# Next calculation: why the total error falls below the pair estimate

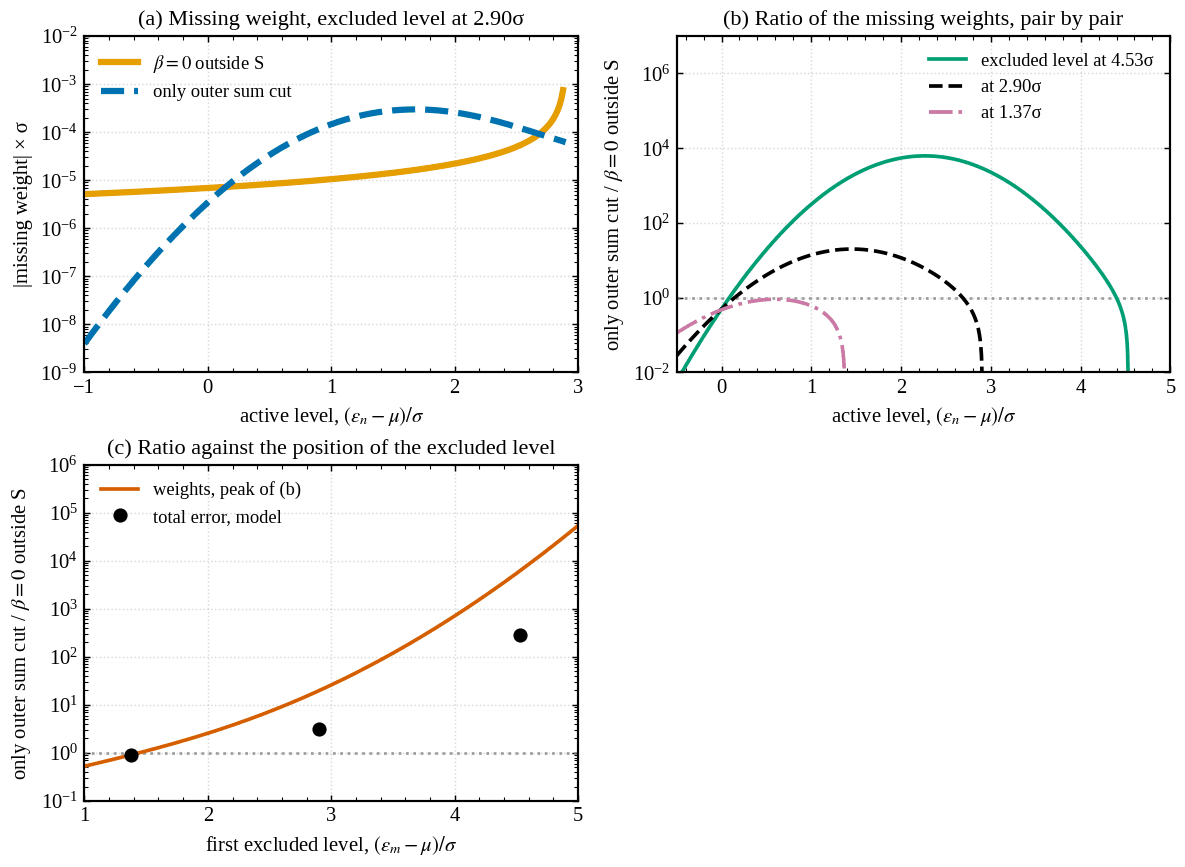

In panel (c), the two right-hand dots lie well below the curve. The curve is the largest error ratio for a single pair of levels; the dots are ratios of total errors in the density-matrix response of a model one-dimensional metal (independent electrons, Gaussian smearing σ, 24-cell supercell, one localized perturbation). The next run should explain the gap.

Both schemes solve one linear equation per level in an active set S below a cutoff. The coefficients β divide each pair's response between its two members. One scheme drops β outside S; the other keeps it and omits only the excluded levels' own equations.

**A likely cause.** Both schemes lose the response among the excluded levels. For the first of these, at 2.90σ, the lost weight times σ is $e^{-2.90^2}/\sqrt{\pi} \approx 1.3\times10^{-4}$. The leftmost dot marks another level of the same metal, at 1.37σ, which is active here. Above that position in panel (a), the orange curve is about ten times lower than this shared loss, and the blue curve about twice as high, near $2.5\times10^{-4}$. A pair between the two sets enters the Hermitian response matrix twice, so with equal couplings the total errors have the ratio

$$\sqrt{\frac{1.3^2+2(2.5)^2}{1.3^2+2(0.13)^2}}\approx 2.9.$$

Compare this with the middle dot. Filled levels could also lower the total: towards the left of panel (b), the ratio drops below 1.

**Option A: split the existing error.** Project the error matrix on the eigenstates and compare the schemes using only active–excluded pairs. This is best for finding the cause, and needs no new perturbation. If the ratio at 2.90σ climbs well above the dot, the shared loss was hiding the difference; if it stays put, the active–excluded pairs themselves, filled levels included, keep it low.

**Option B: couple one pair.** Use an artificial perturbation that connects only the level at 1.37σ to the one at 2.90σ. The shared loss then vanishes, and the error ratio must equal the black dashed curve in panel (b) at 1.37σ. This is best for checking the code, but says little about a real perturbation.

**Option C: refine the mesh.** The dots are about 1.5σ apart, so this mesh leaves wide gaps between levels. A finer one can put an active level just below the cutoff, where the orange curve in panel (a) shoots up and overtakes the blue. This is best for choosing a production cutoff, and costs the most: every mesh needs a new reference.

**Order.** Run A first, at 2.90σ and 4.53σ. Use B if the separated errors disagree with the pair weights. Then run C with the same split, so that a change in the total can be traced to pairs straddling the cutoff or to the response lost above it.